Worked problem: dividing a fixed metrology time between wafers and sites

Statement

A mature layer is exposed at 248 nm in lots of M = 25 wafers, with a target linewidth of 180 nm. After each lot the linewidth is measured at n sites on each of m wafers, and the average of the mn readings is used to correct the dose. The layer is treated as a model system: the sensitivities, standard deviations and measuring times below are assumed values, and the numerical results belong to this model.

The post-exposure bake temperature differs from wafer to wafer with an assumed standard deviation σT = 0.5 K. The linewidth follows it linearly with an assumed slope k = −4 nm/K. All other causes that shift a whole wafer add an assumed standard deviation σu = 1.0 nm. Within a wafer the true linewidth scatters from site to site with an assumed σloc = 1.2 nm, and each reading carries a measurement error with an assumed σmet = 0.9 nm.

These four contributions have zero mean and are uncorrelated with one another. The first two are uncorrelated between different wafers. The last two are uncorrelated between different sites, on the same wafer or on different wafers, so they contain no repeating spatial pattern. The wafers to be measured are chosen without regard to their linewidths, and each receives the same number of sites.

Cost is counted as time on the metrology tool. Loading and aligning a wafer takes an assumed Cw = 90 s, and each site takes an assumed Cs = 5 s. The budget is CB = 840 s per lot. The present plan spends it on 4 wafers with 24 sites each.

(a) Find the variance of the estimated lot mean and the cost of a general plan. Evaluate both for the present plan.

(b) Treating m and n as continuous, find the number of sites per wafer that makes the variance least at fixed cost, and find that variance.

(c) Find the best plan in whole numbers. What budget would bring the standard error down to 0.5 nm?

(d) How much is lost when n differs from its optimum by a factor of 2?

(e) Does the optimum move if the quantity wanted is the average over the M wafers actually in the lot?

(f) The best plan returns an average of 182.4 nm. Multiplying the dose by 1 + δ changes the linewidth by Sδ, with an assumed S = −150 nm. Find the dose correction and its standard error.

(g) Find the best plan for the same budget if σT is reduced to an assumed 0.2 K.

Solution

(a) Variance and cost

Write the reading at site j of wafer i as

yᵢⱼ = μ + wᵢ + eᵢⱼ.   (1)

The lot mean μ is the expected linewidth under the dose, focus and other conditions that all wafers of the lot share. The term wᵢ is the shift of wafer i as a whole, and eᵢⱼ is the site deviation together with the measurement error. Variances of uncorrelated terms add, so the between-wafer variance Vw and the site variance Vs are

Vw = k²σT² + σu² = 4 nm² + 1 nm² = 5 nm²,

Vs = σloc² + σmet² = 1.44 nm² + 0.810 nm² = 2.25 nm².

The bake supplies 80 % of Vw and 55.2 % of the variance of a single reading, which is more than all other causes together.

Averaging (1) over the mn readings gives

ȳ = μ + (1/m) Σᵢ wᵢ + (1/(mn)) Σᵢ Σⱼ eᵢⱼ.   (2)

Each wᵢ occurs n times among the readings, which is why its weight is n/(mn) = 1/m. The expectation of ȳ is μ. The first sum has m uncorrelated terms of weight 1/m, and the second has mn uncorrelated terms of weight 1/(mn). The variance of ȳ is therefore

V = Vw/m + Vs/(mn) = (Vw + Vs/n)/m,   (3)

and we call √V the standard error. More sites reduce the second term and leave the first unchanged, whereas more wafers reduce both. The cost of the plan is

C = m(Cw + nCs).   (4)

For the present plan, C = 4 × (90 s + 24 × 5 s) = 840 s, and

V = 1.250 nm² + 0.023 nm² = 1.273 nm².

The standard error is 1.13 nm. This plan spends 57.1 % of its time on sites, although the site term makes up 1.84 % of its variance.

(b) The continuous optimum

By (3) the variance is proportional to 1/m, and by (4) the cost is proportional to m. Their product is thus independent of m:

g(n) = VC = (Vw + Vs/n)(Cw + nCs)
     = VwCw + VsCs + nVwCs + VsCw/n.   (5)

At fixed cost, making V least is the same as making g least. Introduce the abbreviations

a = √(VwCw),   b = √(VsCs).

The first two terms of (5) are a² + b². The last two have the product a²b², whatever the value of n. Adding 2ab to the first pair and subtracting it from the second completes two squares:

g(n) = (a + b)² + [√(nVwCs) − √(VsCw/n)]².   (6)

The second square is never negative, and it vanishes when nVwCs = VsCw/n. For positive variances and costs the global minimum therefore lies at

n₀ = √(CwVs/(CsVw)),   (7)

and the least product of variance and cost is

g₀ = (√(VwCw) + √(VsCs))².   (8)

Any plan with C ≤ CB obeys V = g(n)/C ≥ g₀/CB. The bound is reached by taking n = n₀ and spending the whole budget, which gives

m₀ = CB/(Cw + n₀Cs),   V₀ = g₀/CB.   (9)

This solution is admissible when n₀ ≥ 1 and 1 ≤ m₀ ≤ M. The budget does not appear in (7). Within these limits, a larger budget goes into more wafers, with the same number of sites on each.

With the data of the problem the units cancel in (7):

n₀ = √[(90 s × 2.25 nm²)/(5 s × 5 nm²)] = 2.85.

Further, a = 21.21 nm·√s and b = 3.35 nm·√s, so that

g₀ = 603.55 nm²·s,

m₀ = 840 s/(104.2 s) = 8.06,

V₀ = (603.55 nm²·s)/(840 s) = 0.7185 nm².

Both n₀ and m₀ lie within their limits. The cost ratio Cw/Cs = 18 favours many sites per wafer, but the variance ratio Vs/Vw = 0.450, held down by the bake, works against it.

(c) Whole numbers

From (5) and (7), the change in g on adding one site per wafer is

g(n + 1) − g(n) = VwCs − VsCw/(n(n + 1))
                = VwCs [1 − n₀²/(n(n + 1))].   (10)

This difference increases with n. It is negative while n(n + 1) < n₀² and positive once n(n + 1) > n₀². The positive whole number that makes g least thus satisfies

n(n − 1) ≤ n₀² ≤ n(n + 1).   (11)

Here n₀² = 8.10 lies between 2 × 3 and 3 × 4, so n = 3, with g = 603.75 nm²·s. Each wafer then takes 105 s, and the budget pays for m = 8 wafers with no time left over. No whole-number plan has a smaller g, and no permitted plan has a larger C. Since V = g/C, the best plan is 8 wafers with 3 sites each, and

V = (5 nm² + 0.750 nm²)/8 = 0.7188 nm².

The standard error is 0.848 nm. The restriction to whole numbers raises the variance above V₀ by 0.033 %. Compared with the present plan, the variance falls by 43.6 % at the same cost, although the number of readings drops from 96 to 24.

A standard error of 0.5 nm means V = 0.250 nm². By (8), no plan reaches it for less than

C = g₀/V = (603.55 nm²·s)/(0.250 nm²) = 2414.2 s.

With 3 sites per wafer, (3) calls for m = (Vw + Vs/n)/V = 23 wafers, which the lot can supply. Their cost is 2415 s, or 2.88 times the given budget.

(d) The cost of missing the optimum

At n = n₀, equation (7) gives n₀Cs/Cw = b/a and (Vs/n₀)/Vw = b/a. The sites therefore take the same fraction f of the time as they contribute to the variance:

f = b/(a + b) = 13.7 %.   (12)

Now put n = rn₀. Then nVwCs = rab and VsCw/n = ab/r, and the second square in (6) becomes ab(r − 1)²/r. Dividing (6) by g₀ = (a + b)² and using ab/(a + b)² = f(1 − f), we obtain

g(n)/g₀ = 1 + f(1 − f)(r − 1)²/r.   (13)

At equal cost, with m continuous, this is also the ratio V/V₀. It is unchanged when r is replaced by 1/r, so doubling and halving n carry the same penalty. For r = 2 or r = 1/2 the variance rises by f(1 − f)/2 = 5.89 %. Since f(1 − f) ≤ 1/4, this rise cannot exceed 1/8 for any variances and costs. By (7), a factor of 2 in n corresponds to misjudging Vs/Vw by a factor of 4.

The present plan has r = 8.43. For it (13) gives V/V₀ = 1.77, in agreement with the variances found in (a) and (b).

The variance V and its two terms in (3) are plotted against n on a logarithmic axis, for Vw = 5 nm² and Vs = 2.25 nm², with m continuous and the whole budget of 840 s spent. As n grows the site term falls, but the wafer term rises because fewer wafers can be measured. Their sum has a shallow minimum of 0.7185 nm² at n₀ = 2.85 and is symmetric about it on this axis, while the present plan, at n = 24, lies far up the branch where the wafer term makes up nearly all of V.

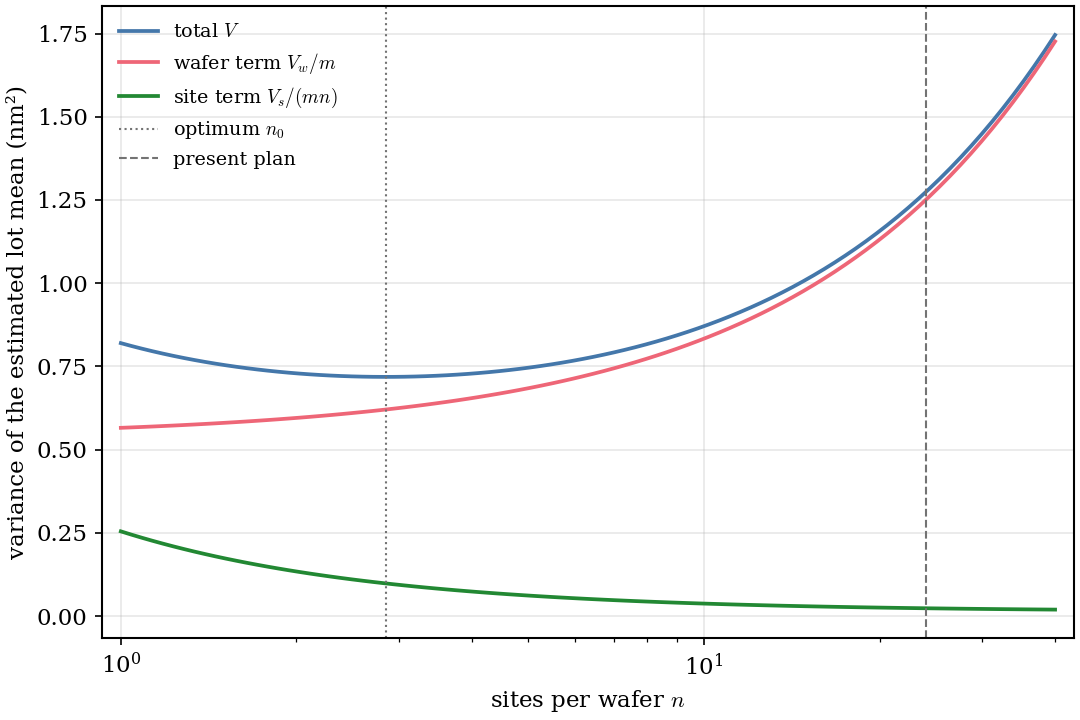

(e) The average over the wafers in the lot

The average of the true wafer means over the whole lot is

L = μ + (1/M) Σᵢ wᵢ,

where the sum runs over all M wafers. Subtract this from (2). In ȳ − L each of the m measured wafers has the weight 1/m − 1/M, and each of the M − m unmeasured wafers has the weight −1/M. The squared weights add up to

m(1/m − 1/M)² + (M − m)/M² = 1/m − 1/M.

The site terms are those of (2), so the variance of ȳ − L is

VL = Vw(1/m − 1/M) + Vs/(mn) = V − Vw/M.   (14)

The subtracted term, Vw/M = 0.200 nm², depends on neither m nor n. The optimum (7) and the best whole-number plan are therefore unchanged, while (8) becomes the least value of (VL + Vw/M)C. The best plan has VL = 0.519 nm², against 1.07 nm² for the present plan. The corresponding standard errors are 0.720 nm and 1.04 nm.

(f) The dose correction

Suppose that the next lot would have the same μ at unchanged dose, and that its wafer shifts are uncorrelated with the readings already taken. The quantity to be corrected is then μ, and the relevant variance is V. With the target denoted by yt, the correction that cancels the measured offset is

δ = −(ȳ − yt)/S = −(2.40 nm)/(−150 nm) = 1.60 %.   (15)

The dose is raised, because the lines are too wide and S is negative. The standard error of δ is √V/|S|, which is 0.565 % for the best plan and 0.752 % for the present one.

After the correction, the mean of the next lot differs from the target by μ + Sδ − yt = μ − ȳ, which has variance V. The mean of a single wafer in that lot carries its own shift as well, so its root-mean-square deviation from the target is √(V + Vw). This is 2.39 nm for the best plan and 2.50 nm for the present one. No sampling plan brings it below √Vw = 2.24 nm, since a dose common to the lot shifts all wafers alike. Lowering that floor requires a smaller Vw.

(g) A tighter bake

Primes denote values for σT = 0.2 K. The between-wafer variance becomes Vw′ = 1.64 nm², and (7) gives n₀′ = 4.97. Rule (11) selects 5 sites per wafer, for which the budget would cover 7.30 wafers. This is not a whole number, so the argument of (c), which needed the budget to be spent in full, does not settle the matter.

Instead we compare the possible values of m. At fixed m the variance falls as n rises, so the best n is the largest that the budget allows:

n = ⌊(CB/m − Cw)/Cs⌋,   (16)

where ⌊x⌋ is the largest whole number not exceeding x. Nine wafers with one site each would cost 855 s, which exceeds the budget, so m ≤ 8. Equations (16), (4) and (3) give the following plans.

m | n | C (s) | V (nm²), original bake | V′ (nm²), tighter bake
4 | 24 | 840 | 1.273 | 0.433
5 | 15 | 825 | 1.030 | 0.358
6 | 10 | 840 | 0.871 | 0.311
7 | 6 | 840 | 0.768 | 0.288
8 | 3 | 840 | 0.719 | 0.299

Plans with m ≤ 3 have V > Vw/3 = 1.67 nm² and V′ > Vw′/3 = 0.547 nm², so they are worse than every entry in the respective column.

For the original bake the table confirms the plan of (c). For the tighter bake the best plan is 7 wafers with 6 sites each, with a standard error of 0.537 nm. It has one site per wafer more than (11) selects, because the time that cannot pay for an eighth wafer does pay for one more site on each of the seven. Keeping the plan of (c) after the bake is tightened would give a variance 3.8 % above this minimum.